# Pair correlation and contact of the one-dimensional Bose gas: a wrong attempt and its repair

## Model and conventions

Take $N$ identical spinless bosons of mass $m$ on a ring of length $L$, in the thermodynamic limit at density $n=N/L$, with the Lieb–Liniger Hamiltonian

$$H=-\frac{\hbar^2}{2m}\sum_i\frac{\partial^2}{\partial x_i^2}+g\sum_{i<j}\delta(x_i-x_j),\qquad g>0. \tag{1}$$

Define $c=mg/\hbar^2$, $\gamma=c/n$ and the thermal wavelength $\lambda=(2\pi\hbar^2/mk_BT)^{1/2}$. Integrating the Schrödinger equation across $x=x_i-x_j=0$, with reduced mass $m/2$, gives the cusp condition

$$\partial_x\Psi\big|_{0^+}-\partial_x\Psi\big|_{0^-}=c\,\Psi\big|_{0}. \tag{2}$$

We seek the local pair correlation and the Tan contact,

$$g_2(0)=\frac{\langle\hat\psi^\dagger\hat\psi^\dagger\hat\psi\hat\psi\rangle}{n^2},\qquad C=\lim_{k\to\infty}k^4\,\tilde n(k),$$

where the four field operators act at one point and the momentum distribution is normalised by $\int\tilde n(k)\,dk/2\pi=N$. The tool is the Hellmann–Feynman theorem for the free energy, $\partial F/\partial g=\langle\partial H/\partial g\rangle$ at fixed $N$, $L$ and $T$.

## Free energy of the nondegenerate gas

For $n\lambda\ll1$ we keep the virial expansion through second order. The interaction then changes $F$ by $\Delta F=-k_BT\,N^2\Delta Z_2/Z_1^2$. Here $Z_1=L/\lambda$, and the change in the two-atom partition function factorises into centre-of-mass and relative parts, $\Delta Z_2=(\sqrt2L/\lambda)\,\Delta Z_{\rm rel}$.

The relative waves are $\cos(q|x|+\theta)$, with energy $\hbar^2q^2/m$, and Eq. (2) fixes $\theta=-\arctan(c/2q)$. In a large box $|x|<R$ the allowed $q$ are spaced by $\pi/R$ and shifted by $-\theta/R$. With $u=q\lambda/\sqrt{2\pi}$ and $b=c\lambda/\sqrt{8\pi}$, summing the changes of the Boltzmann factors $e^{-u^2}$ gives

$$\Delta Z_{\rm rel}=-\frac1\pi\int_0^\infty 2u\,e^{-u^2}\arctan\frac bu\,du=-\frac{1-w(b)}{2},\qquad w(b)=e^{b^2}\operatorname{erfc}b .$$

Using $w'=2bw-2/\sqrt\pi$, we obtain

$$\Delta F=\frac{Nk_BT\,n\lambda}{\sqrt2}\,[1-w(b)],\qquad \frac{\partial F}{\partial g}=Ln^2\left[1-\sqrt\pi\,b\,w(b)\right]. \tag{3}$$

## The wrong attempt

**The argument in this section is wrong, as are its equations (W1) to (W3).**

Write the interaction as the coupling times the pair density, integrated over the ring:

$$H_{\rm int}=g\int\hat\psi^\dagger\hat\psi^\dagger\hat\psi\hat\psi\,dx. \tag{W1}$$

The Hellmann–Feynman theorem then gives $\partial F/\partial g=Ln^2g_2(0)$, and Eq. (3) yields

$$g_2^{\rm W}(0)=\frac{1}{Ln^2}\frac{\partial F}{\partial g}=1-\sqrt\pi\,b\,w(b). \tag{W2}$$

Insert this in the tail formula $C=c^2Ln^2g_2(0)$, derived below as Eq. (7):

$$C^{\rm W}=c^2Ln^2\left[1-\sqrt\pi\,b\,w(b)\right]. \tag{W3}$$

For $b\to0$ the attempt finds $g_2^{\rm W}(0)\to1$ and concludes that a hot, weakly interacting Bose gas has no local pair correlation.

## The symptom

At $g=0$ the gas is an ideal thermal Bose gas without a condensate, so Wick's theorem applies. The direct and exchange contractions each contribute $n^2$, and therefore $g_2(0)=2$. Equation (W2) gives 1.

The ground state supplies a second check. As $g\to0$ at fixed $N$ and $L$, all atoms occupy the uniform orbital, for which the definition gives $g_2(0)=N(N-1)/N^2$, which tends to 1 at large $N$. First-order perturbation theory with Eq. (1) gives the energy $E=gN(N-1)/2L$, from which the rule $g_2^{\rm W}(0)=(Ln^2)^{-1}\partial E/\partial g$ extracts $1/2$.

The attempt thus returns half the required value in two different states, and the second check makes no use of Eq. (3). The step they share is the operator (W1).

## The faulty line

Acting on an $N$-atom wave function, the normal-ordered product counts ordered pairs:

$$\int\hat\psi^\dagger\hat\psi^\dagger\hat\psi\hat\psi\,dx=\sum_{i\ne j}\delta(x_i-x_j)=2\sum_{i<j}\delta(x_i-x_j). \tag{4}$$

Equation (1) counts each pair once. Line (W1) has lost the pair-counting factor $1/2$ and describes a gas of coupling $2g$, whereas Eq. (3) belongs to coupling $g$.

## The mended derivation

**Pair correlation.** By Eq. (4), $H_{\rm int}=\tfrac g2\int\hat\psi^\dagger\hat\psi^\dagger\hat\psi\hat\psi\,dx$, so at any temperature

$$g_2(0)=\frac{2}{Ln^2}\frac{\partial F}{\partial g}. \tag{5}$$

To leading order in $n\lambda$, Eq. (3) now gives

$$g_2(0)=2\left[1-\sqrt\pi\,b\,w(b)\right], \tag{6}$$

which tends to 2 as $b\to0$, as Wick's theorem requires.

The wave functions confirm Eq. (6) without the free energy. A relative wave normalised to unit mean square is $\sqrt2\cos(q|x|+\theta)$, and its square at contact is $2\cos^2\theta=2u^2/(u^2+b^2)$. The Maxwell average of this is

$$\frac{4}{\sqrt\pi}\int_0^\infty\frac{u^2e^{-u^2}}{u^2+b^2}\,du=2\left[1-\sqrt\pi\,b\,w(b)\right].$$

**Contact.** For a normalised eigenstate, and $k$ a multiple of $2\pi/L$,

$$\tilde n(k)=N\int dx_2\cdots dx_N\left|\int dx_1\,e^{-ikx_1}\Psi\right|^2 .$$

Parseval's theorem gives $L^{-1}\sum_k\tilde n(k)=N$, which becomes the stated normalisation with $dk/2\pi$. By Eq. (2), the slope of $\Psi$ in $x_1$ jumps by $c\Psi$ at each of the other atoms. Two integrations by parts give, at large $k$,

$$\int dx_1\,e^{-ikx_1}\Psi\simeq-\frac{c}{k^2}\sum_{j=2}^Ne^{-ikx_j}\,\Psi\big|_{x_1=x_j}.$$

In the squared modulus the cross terms oscillate, and their integrals vanish as $k\to\infty$ by the Riemann–Lebesgue lemma. The $N-1$ diagonal terms are equal. Since Eq. (4) gives $N(N-1)\int|\Psi|^2_{x_1=x_2}\,dx_2\cdots dx_N=Ln^2g_2(0)$, we find

$$C=\left(\frac{mg}{\hbar^2}\right)^2Ln^2g_2(0). \tag{7}$$

Both sides are linear in the density matrix, so the relation carries over to a thermal mixture. No factor $1/2$ appears here, because both atoms of a close pair contribute to $\tilde n(k)$.

**Ground state.** Write $E=N(\hbar^2n^2/2m)\,e(\gamma)$. Since $\partial\gamma/\partial g=m/\hbar^2n$, Eq. (5) becomes

$$g_2(0)=\frac{de}{d\gamma}.$$

The Lieb–Liniger expansions are $e\simeq\gamma-4\gamma^{3/2}/3\pi$ for $\gamma\ll1$ and $e\simeq(\pi^2/3)(1-4/\gamma)$ for $\gamma\gg1$. They give

$$g_2(0)\simeq1-\frac{2\sqrt\gamma}{\pi}\quad(\gamma\ll1),\qquad g_2(0)\simeq\frac{4\pi^2}{3\gamma^2}\quad(\gamma\gg1).$$

The first limit restores the value 1 of the uniform state. In the second, $\gamma^{-2}$ cancels against $c^2=\gamma^2n^2$ in Eq. (7), leaving the Tonks-limit contact

$$C=\frac{4Nk_F^3}{3\pi},\qquad k_F=\pi n .$$

## Size of the error in a chip gas

Model a $^{87}$Rb gas on an atom chip as uniform and strictly one-dimensional, with atomic mass 87 amu, temperature 500 nK, length 500 μm and density 0.2 μm⁻¹. Assume a coupling $c$ of 0.3 μm⁻¹; the numbers below belong to this model. Then $n\lambda$ = 0.0529 and $b$ = 0.0158, so the gas is nondegenerate and $g_2(0)$ lies close to 2.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| $g_2(0)$ as $b\to0$ | 1 | 2 |
| $g_2(0)$ at the assumed coupling | 0.972 | 1.94 |
| $C$ in μm⁻³ | 1.75 | 3.50 |

Both $g_2(0)$ and $C$ come out too small by a factor of 2. The repulsion lowers $g_2(0)$ from 2 by 0.0552, whereas the slip lowers it by a further 0.972, which is 17.6 times as much. To reach the wrong value through Eq. (6), the coupling would have to be 28.5 times the assumed one.

How strong must the repulsion be to mimic the lost factor $1/2$? The plot shows $g_2(0)$ of the nondegenerate gas against $b$: Eq. (6) falls from the Wick value 2 towards zero as the repulsion grows, and Eq. (W2) lies at half its height throughout. The chip gas, at $b$ = 0.0158, sits near the weak-coupling plateau, and the mended curve comes down to the wrong value 0.972 only at $b$ = 0.452.

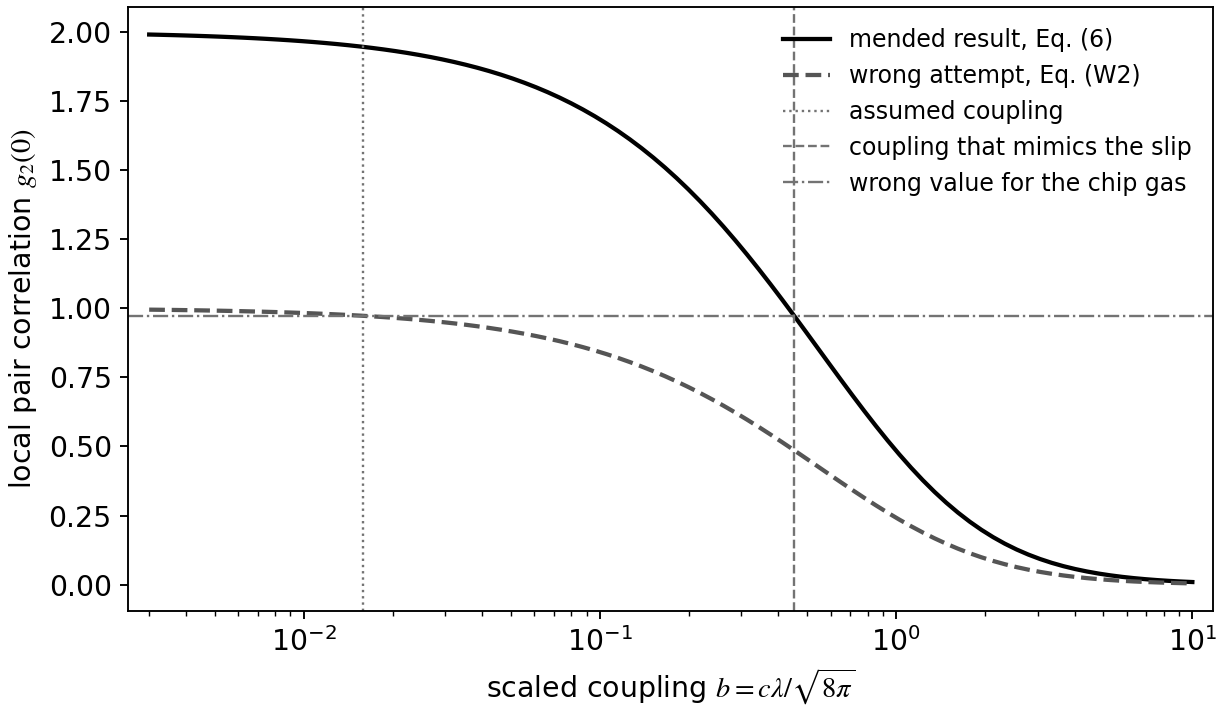

The measure $dk/2\pi$ enters when the contact is converted into a number of atoms. For a cutoff $K$ within the $k^{-4}$ tail, the number with $|k|>K$ is

$$N_{>K}=2\int_K^\infty\frac{C}{k^4}\,\frac{dk}{2\pi}=\frac{C}{3\pi K^3}.$$

A distribution normalised with $dk$ therefore has the tail coefficient $C/2\pi$, here 0.557 μm⁻³. Integrating the tail of Eq. (7) with $dk$ overcounts these atoms by $2\pi$, and doing so with the halved contact (W3) overcounts them by $\pi$.